Dear Clara,

A charge-transfer band can move between two nitriles because the solvent polarizes as a continuum, and also because hydrogen bonds to the solute change. If the whole shift is booked under the first cause, the excited-state dipole moment inherits the second. In the model below this reverses the sign of the dipole change.

\section*{The model and its readings}

Take a neutral model complex with a ruthenium centre, bipyridine, and one further ligand that carries an N--H group. The band is the metal-to-ligand transition from the ground state $g$ to the excited state $e$. The dipole moments $\mu_g$ and $\mu_e$ lie on one axis and are counted with sign, with $\mu_g>0$. They sit at the centre of a spherical cavity of radius $a$. I use SI units, write $\epsilon_0$ for the vacuum permittivity and $\varepsilon$ for a relative permittivity, and define
\begin{equation}
f(\varepsilon)=\frac{F(\varepsilon)}{4\pi\epsilon_0a^3},\qquad
F(\varepsilon)=\frac{2(\varepsilon-1)}{2\varepsilon+1}.
\label{eq:f}
\end{equation}
The static permittivity $\varepsilon_s$ gives $f_0=f(\varepsilon_s)$, and the refractive index $n$ gives $f_\infty=f(n^2)$.

The assumed parameters are $a=5$~\AA, $\mu_g=8$~D, static permittivities of 36 for nitrile A and 18 for nitrile B, and a refractive index of 1.36 for both. By premise the electronic polarization of both nitriles also has the same oscillator frequency $\omega_s$. The N--H group can donate a hydrogen bond to the nitrile nitrogen. A methylated twin has N--CH$_3$ in its place. By premise the twin forms no such bond and has the same $a$, $\mu_g$ and $\mu_e$. The band positions, invented for this model, are mean absorption energies in eV:

\begin{center}
\begin{tabular}{lcc}
\hline
 & nitrile A & nitrile B\\
\hline
N--H complex & 2.488 & 2.500\\
N--CH$_3$ twin & 2.540 & 2.530\\
\hline
\end{tabular}
\end{center}

Let $\Delta$ in front of a solvent quantity mean its value in A minus its value in B, and let $s$ be the corresponding difference of band energies. A negative $s$ is a red shift on going from B to A. The table gives $s_{\mathrm{NH}}=-12$~meV and $s_{\mathrm{Me}}=+10$~meV.

\section*{Wrong attempt: do not use its result}

This attempt is wrong. It assigns the entire shift of the N--H complex to the continuum. Since both nitriles have the same $n$ and the same $\omega_s$, every term proportional to $f_\infty$ cancels between them, and the attempt writes
\begin{equation}
s_{\mathrm{NH}}=-\Delta f_0\,\mu_g(\mu_e-\mu_g)
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
With $\Delta F=0.0400$ from the static permittivities, it finds
\begin{equation}
\mu_e-\mu_g=-\frac{s_{\mathrm{NH}}}{\mu_g\,\Delta f_0}
=+7.51\ \mathrm{D},
\qquad \mu_e=15.5\ \mathrm{D}
\qquad\text{(wrong)}.
\end{equation}
It concludes that the transition enlarges the dipole moment.

\section*{The symptom}

The right-hand side of \eqref{eq:wrong} contains the cavity radius, the two dipole moments and the permittivities. All of these are the same for the complex and its twin, so the continuum requires $s_{\mathrm{NH}}=s_{\mathrm{Me}}$. The readings contradict this: the complex shifts to the red and the twin to the blue. No choice of $\mu_e$ removes the contradiction, because any choice gives both compounds the same shift.

\section*{The faulty line}

The fault is the equality sign in \eqref{eq:wrong}. Its right-hand side is the continuum part of the shift, while its left-hand side is the complete shift, including the change in the hydrogen-bond contribution. The arithmetic after that line is correct, but it converts a bond energy into a dipole moment.

\section*{The mended derivation}

\paragraph{Reaction field.} Let the reaction field inside the cavity be $R$, parallel to the dipole $\mu$. The potentials inside and outside are
\begin{equation}
\phi_{\mathrm{in}}=\left(\frac{\mu}{4\pi\epsilon_0r^2}-Rr\right)\cos\theta,
\qquad
\phi_{\mathrm{out}}=\frac{B\cos\theta}{4\pi\epsilon_0r^2}.
\end{equation}
Set $k=4\pi\epsilon_0a^3R$. Continuity of the potential at $r=a$ gives $\mu-k=B$, and continuity of the normal displacement gives $2\mu+k=2\varepsilon B$. Eliminating $B$ yields $k=F(\varepsilon)\mu$, hence $R=f(\varepsilon)\mu$. The polarization free energy of a fixed dipole in a linear medium is $-\frac12R\mu=-\frac12f\mu^2$.

\paragraph{Slow and fast polarization.} The solvent's electrons follow the state of the solute, whereas its molecular orientations keep their values during a transition. Describe the orientations by a slow field $\mathbf Q$ that couples to the solute as $-\mathbf Q\cdot\boldsymbol\mu_i$. In linear response its stored free energy is quadratic, $Q^2/(2\kappa)$. Minimization over $\mathbf Q$ gives $-\frac12\kappa\mu_i^2$. Together with the fast part $-\frac12f_\infty\mu_i^2$ this must equal $-\frac12f_0\mu_i^2$, so $\kappa=f_0-f_\infty$. For state $i$, with vacuum energy $E_i$,
\begin{equation}
G_i(\mathbf Q)=E_i+\frac{Q^2}{2(f_0-f_\infty)}-\mathbf Q\cdot\boldsymbol\mu_i
-\frac12f_\infty\mu_i^2-\frac12f_\infty D_i .
\label{eq:G}
\end{equation}

\paragraph{Dispersion.} The term $D_i$ comes from the fluctuating dipole of the solute. Represent the fast polarization by three equal oscillators of frequency $\omega_s$, one for each Cartesian axis, all in their ground state. Each couples to its dipole component through $-\gamma\mu_\alpha(b_\alpha+b_\alpha^\dagger)$. A fixed dipole lowers the oscillator energy by $\gamma^2\mu^2/(\hbar\omega_s)$. This must be $\frac12f_\infty\mu^2$, so $\gamma^2=\frac12f_\infty\hbar\omega_s$. Second-order perturbation theory then gives the energy
\begin{equation}
-\frac12f_\infty\sum_k|\boldsymbol\mu_{ki}|^2
\frac{\hbar\omega_s}{\hbar\omega_s+E_k-E_i},
\end{equation}
provided that no denominator is close to zero. The term $k=i$ is $-\frac12f_\infty\mu_i^2$, and the remaining terms define
\begin{equation}
D_i=\sum_{k\ne i}|\boldsymbol\mu_{ki}|^2
\frac{\hbar\omega_s}{\hbar\omega_s+E_k-E_i}.
\end{equation}
Equation~\eqref{eq:G} thus holds to first order in $f_0$ and $f_\infty$, with the dipole moments of the unperturbed states.

\paragraph{Absorption and emission.} Before absorption, the mean slow field is $\mathbf Q_g=(f_0-f_\infty)\boldsymbol\mu_g$. The gap $G_e-G_g$ is linear in $\mathbf Q$, because the quadratic terms cancel, so its thermal mean is its value at $\mathbf Q_g$. Relative to vacuum, the continuum shift is
\begin{equation}
\begin{aligned}
h\,\delta\nu_{\mathrm{abs}}={}&-(f_0-f_\infty)\,\boldsymbol\mu_g\cdot(\boldsymbol\mu_e-\boldsymbol\mu_g)
-\frac12f_\infty(\mu_e^2-\mu_g^2)\\
&-\frac12f_\infty(D_e-D_g).
\end{aligned}
\label{eq:abs}
\end{equation}
Emission from the same state $e$, after the solvent has relaxed, starts at $\mathbf Q_e=(f_0-f_\infty)\boldsymbol\mu_e$. Therefore
\begin{equation}
\begin{aligned}
h\,\delta\nu_{\mathrm{em}}={}&-(f_0-f_\infty)\,\boldsymbol\mu_e\cdot(\boldsymbol\mu_e-\boldsymbol\mu_g)
-\frac12f_\infty(\mu_e^2-\mu_g^2)\\
&-\frac12f_\infty(D_e-D_g).
\end{aligned}
\label{eq:em}
\end{equation}
These are the Ooshika--McRae shifts for rigid dipoles, with dispersion added. The last term remains when both permanent dipoles vanish. It is a red shift if $D_e>D_g$ and a blue shift if $D_e<D_g$. For a solute with two states separated by less than $\hbar\omega_s$, the denominators are $\hbar\omega_s-(E_e-E_g)$ for $e$ and $\hbar\omega_s+(E_e-E_g)$ for $g$. Hence $D_e>D_g$, and the dispersion shift is red.

\paragraph{Hydrogen bond.} Let $w_i(X)$ be the bond energy in state $i$ beyond the continuum energy, where $X$ denotes the bond geometry. By premise $w_i$ does not depend on $\mathbf Q$, and the bond leaves $a$, $\mu_g$ and $\mu_e$ unchanged. Absorption takes place at fixed $X$, so the band gains
\begin{equation}
\eta=\langle w_e(X)-w_g(X)\rangle_g ,
\end{equation}
averaged over ground-state geometries in the given solvent. The correct equations for the two compounds are
\begin{equation}
\begin{aligned}
s_{\mathrm{NH}}&=-\Delta f_0\,\mu_g(\mu_e-\mu_g)+\Delta\eta,\\
s_{\mathrm{Me}}&=-\Delta f_0\,\mu_g(\mu_e-\mu_g).
\end{aligned}
\label{eq:right}
\end{equation}
The vacuum energies of the two compounds may differ, since they cancel within each $s$. Subtraction gives
\begin{equation}
\Delta\eta=s_{\mathrm{NH}}-s_{\mathrm{Me}}=-22\ \mathrm{meV}.
\end{equation}
The hydrogen bond therefore lowers the transition energy more in A than in B, or raises it less. The readings fix this difference, but not $\eta$ in either solvent separately. The second line of \eqref{eq:right} gives the dipole moment:
\begin{equation}
\mu_e-\mu_g=-\frac{s_{\mathrm{Me}}}{\mu_g\,\Delta f_0}
=-6.26\ \mathrm{D},
\qquad \mu_e=1.74\ \mathrm{D}.
\end{equation}
The transition reduces the dipole moment.

\section*{Size of the error}

Subtracting the mended dipole from the wrong one leaves
\begin{equation}
\mu_e^{\mathrm{wrong}}-\mu_e=-\frac{\Delta\eta}{\mu_g\,\Delta f_0}
=13.8\ \mathrm{D}.
\end{equation}
This error is larger than $\mu_g$ itself. Each meV of hydrogen-bond shift assigned to the continuum changes the inferred $\mu_e$ by 0.626~D in magnitude. The factor is inversely proportional to $\Delta f_0$, and from \eqref{eq:f}
\begin{equation}
\Delta F=\frac{6(\varepsilon_A-\varepsilon_B)}{(2\varepsilon_A+1)(2\varepsilon_B+1)},
\end{equation}
where $\varepsilon_A$ and $\varepsilon_B$ are the static permittivities. Two nitriles with closer static permittivities, at the same mean permittivity, would thus amplify the same bond shift further.

The error carries over to emission. Subtracting \eqref{eq:em} from \eqref{eq:abs} gives the continuum part of the Stokes shift,
\begin{equation}
h(\delta\nu_{\mathrm{abs}}-\delta\nu_{\mathrm{em}})
=(f_0-f_\infty)\,|\boldsymbol\mu_e-\boldsymbol\mu_g|^2 .
\end{equation}
The model values are:

\begin{center}
\begin{tabular}{lcc}
\hline
Continuum quantity & wrong & mended\\
\hline
$\mu_e$ / D & 15.5 & 1.74\\
Stokes shift in A / meV & 168 & 117\\
Emission shift, B to A / meV & $-23.3$ & $+2.17$\\
\hline
\end{tabular}
\end{center}

The last row is $-\Delta f_0\,\mu_e(\mu_e-\mu_g)$, and the slip reverses its sign. For the emission of the N--H complex, a bond term must again be added. That term is the mean of $w_e-w_g$ over excited-state geometries, so the $\Delta\eta$ found from absorption cannot be carried over without a further premise. The twin needs no such term: its emission should shift to the blue by 2.17~meV from B to A, whereas the wrong dipole predicts a red shift of 23.3~meV. Measuring the twin's emission in both nitriles would therefore distinguish the two assignments within this model.

Compared with the continuum shift of the absorption from B to A, that of the emission lies lower at every $\mu_e$ except $\mu_e=\mu_g$, where both vanish. The figure shows the two shifts against $\mu_e$ for $a=5$~\AA, $\mu_g=8$~D and static permittivities of 36 in A and 18 in B. At the mended dipole moment both shifts are to the blue, and at the wrong one both are to the red.

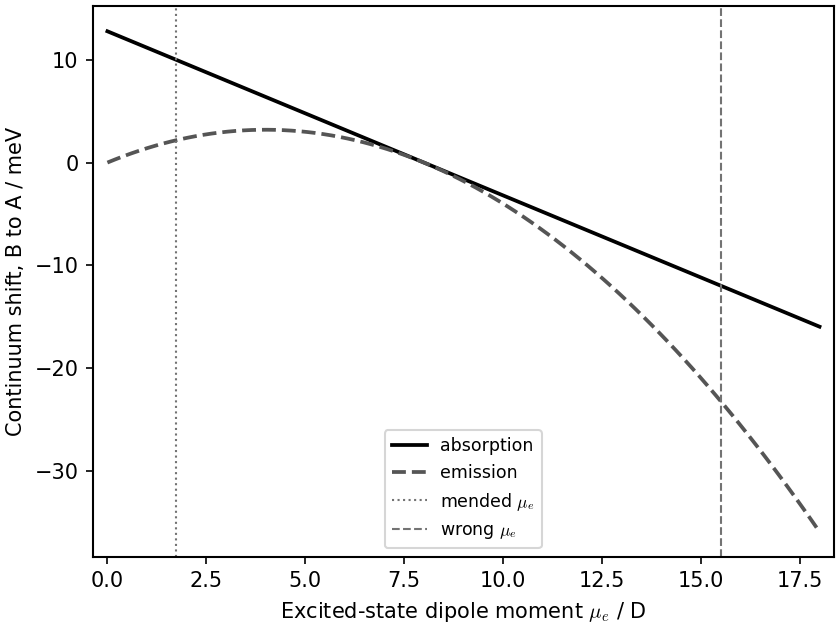

Yours,\\
Martin